\textbf{Question.} I have a straight polysilicon gate line patterned by 193 nm lithography, with two voltage taps a distance $L=100\,\mu\mathrm{m}$ apart. Over this length, the microscope gives a mean width $W_m=90\,\mathrm{nm}$ and a standard deviation of the width $s=5\,\mathrm{nm}$. A cross structure in the same film gives the sheet resistance $R_s=150\,\Omega$ per square. I force $I=1\,\mu\mathrm{A}$ through the line. The width varies slowly along the line compared with the width itself. What electrical width should I get, and what voltage between the taps?

\textbf{Answer.} Take the film as uniform, the taps as ideal, and the microscope edges as the edges of the conductor. Let $x$ run along the line. For slow variation and small edge slopes, take the current to flow along $x$ with uniform density across each section. A slice of length $dx$ then has resistance $R_s\,dx/W(x)$, and the slices are in series:
\begin{equation}
R=R_s\int_0^L\frac{dx}{W(x)}=R_sL\left\langle\frac1W\right\rangle ,
\end{equation}
where $\langle\cdot\rangle$ is the average over the length between the taps. The electrical width $W_e$ is the width of a uniform line with the same $R$, $L$ and $R_s$:
\begin{equation}
W_e=\frac{R_sL}{R}=\frac{1}{\langle 1/W\rangle}.
\end{equation}
This is the harmonic mean of the width.

\textbf{Relation to the microscope data.} Write $W=W_m+w$, with $\langle w\rangle=0$ and $\langle w^2\rangle=s^2$. Algebra gives the identity
\begin{equation}
\frac1W=\frac1{W_m}-\frac{w}{W_m^2}+\frac{w^2}{W_m^2\,W}.
\end{equation}
On averaging, the linear term vanishes. The last term is positive wherever $w\neq0$, because $W>0$. Hence $\langle1/W\rangle>1/W_m$ for a rough line, and $W_e<W_m$.

For $|w|\ll W_m$, replace $W$ by $W_m$ in the last term, which drops terms of third and higher order in $w/W_m$:
\begin{equation}
\left\langle\frac1W\right\rangle\simeq\frac1{W_m}\left(1+\frac{s^2}{W_m^2}\right).
\end{equation}
Inverting to the same order,
\begin{equation}
W_e\simeq W_m\left(1-\frac{s^2}{W_m^2}\right)=W_m-\frac{s^2}{W_m}.
\end{equation}

\textbf{Electrical width.}
\begin{equation}
W_e=90\,\mathrm{nm}-\frac{(5\,\mathrm{nm})^2}{90\,\mathrm{nm}}=89.72\,\mathrm{nm},
\end{equation}
which is 0.278 nm below the microscope mean.

\textbf{Voltage.} With $V=IR=IR_sL/W_e$,
\begin{equation}
V=\frac{(1\,\mu\mathrm{A})(150\,\Omega)(100\,\mu\mathrm{m})}{89.72\,\mathrm{nm}}=167.18\,\mathrm{mV}.
\end{equation}
The lengths cancel in units, and $\mathrm{A}\,\Omega=\mathrm{V}$. A smooth line of width $W_m$ would give 166.67 mV, so the roughness adds 0.516 mV.

\textbf{Check on a definite profile.} Let $W=W_m+a\cos(2\pi x/\Lambda)$, with $\Lambda\gg W_m$, $0<a<W_m$ and a whole number of periods between the taps. Then $s^2=a^2/2$, and the average over one period is $\langle1/W\rangle=1/\sqrt{W_m^2-a^2}$. The harmonic mean is therefore
\begin{equation}
W_e=\sqrt{W_m^2-2s^2}=89.7218\,\mathrm{nm},
\end{equation}
against 89.7222 nm from the second-order formula.

The second-order formula follows the exact result for the cosine profile closely at small $s$, then increasingly overestimates the electrical width as the roughness grows. The curves show $W_e$ against $s$ at a fixed mean width $W_m=90\,\mathrm{nm}$, and the vertical line marks your measured $s=5\,\mathrm{nm}$, where the two are nearly indistinguishable.

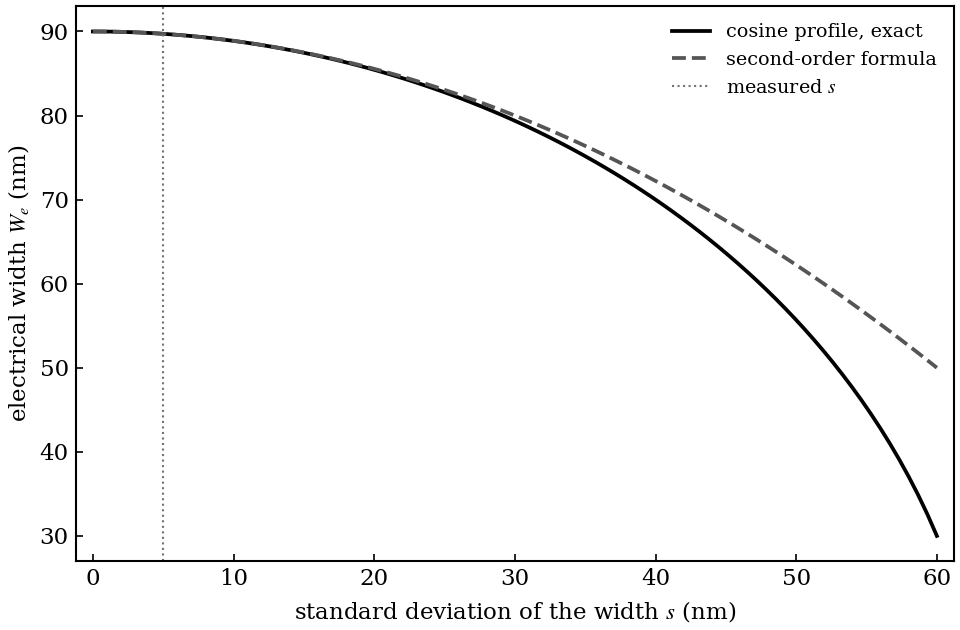

